# Frequency setting of the Nanoquanta kernel

The Nanoquanta kernel $f^{(1)}(\omega)$ brings electron–hole attraction into time-dependent density-functional theory. It is built to agree with the Bethe–Salpeter equation (BSE) to first order in the screened interaction $W$. Although $W$ is static here, the kernel depends on frequency. A calculation can either keep this dependence or freeze the kernel at a chosen frequency $\omega_f$.

A model chain of two sites with a single transition, of energy $E=5$ eV, shows what the choice does. Let $W_0$ be the interaction on one site and $W_1$ that between neighbours, both scaled by $\lambda$ at fixed $E$. With the Hartree term left out, the frozen kernel puts the exciton at

$$\Omega^2=E^2-\lambda\left(W_0E+W_1\frac{\omega_f^2}{E}\right),$$

while the static BSE gives $\Omega_{BSE}^2=(E-\lambda W_0)(E-\lambda W_1)$.

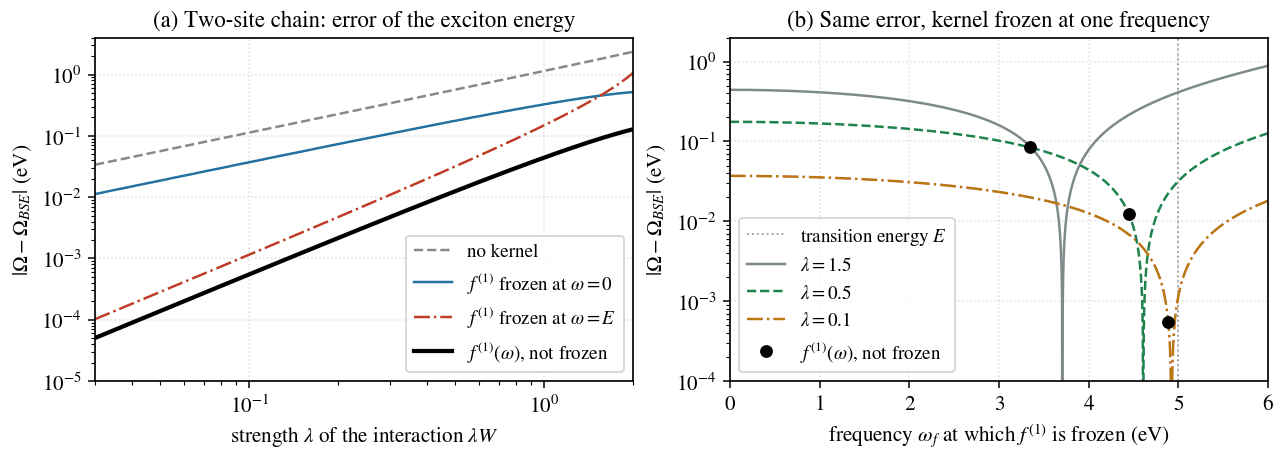

**Freezing at zero.** At $\omega_f=0$ the neighbour term vanishes from the formula. To first order the exciton shift is then $\lambda W_0/2$ instead of $\lambda(W_0+W_1)/2$. The grey dashed curve in (a) is the whole shift and the blue curve is the missing part, so for weak interaction their ratio is $1+W_0/W_1$. At $\lambda=0.1$ they read about 0.11 and 0.037 eV, a ratio of 3. The on-site interaction is therefore twice the neighbour one, and the static kernel loses a third of the shift.

**Freezing at the transition energy.** At $\omega_f=E$ both terms count fully and the first-order error disappears. The red curve is accordingly twice as steep as the blue one at the left of (a). This advantage ends where the two curves cross. Panel (b) shows the reason: as $\lambda$ grows, the frequency of zero error moves away from the dotted line at $E$, towards lower values.

**Not freezing.** The kernel must now be evaluated at the exciton energy it produces. One can start from $\omega_f=E$, solve for $\Omega$, set $\omega_f=\Omega$ and repeat; for the strengths drawn, this converges. The results are the black dots in (b), so each dot's horizontal position is its own exciton energy.

The dots also reveal the sign of the error. Since $\Omega$ falls as $\omega_f$ rises, energies to the left of a dip are too high and those to the right too low. Every dot lies to the left. For $\lambda=1.5$, the dot at about 3.35 eV has an error of about 0.09 eV, which places the BSE exciton near $3.35-0.09=3.26$ eV.

**Freezing at the dip.** Equating the two formulas puts the dip at $\omega_f^2=E^2-\lambda W_0E$, which is exactly $\Omega^2$ for the kernel frozen at zero. Two runs therefore suffice here: freeze at zero, then freeze again at the exciton energy found. For $\lambda=1.5$ the first run errs by about 0.44 eV and gives $3.26+0.44=3.70$ eV, where the grey dip stands. This exact cancellation belongs to the single-transition model; with more transitions it is not guaranteed.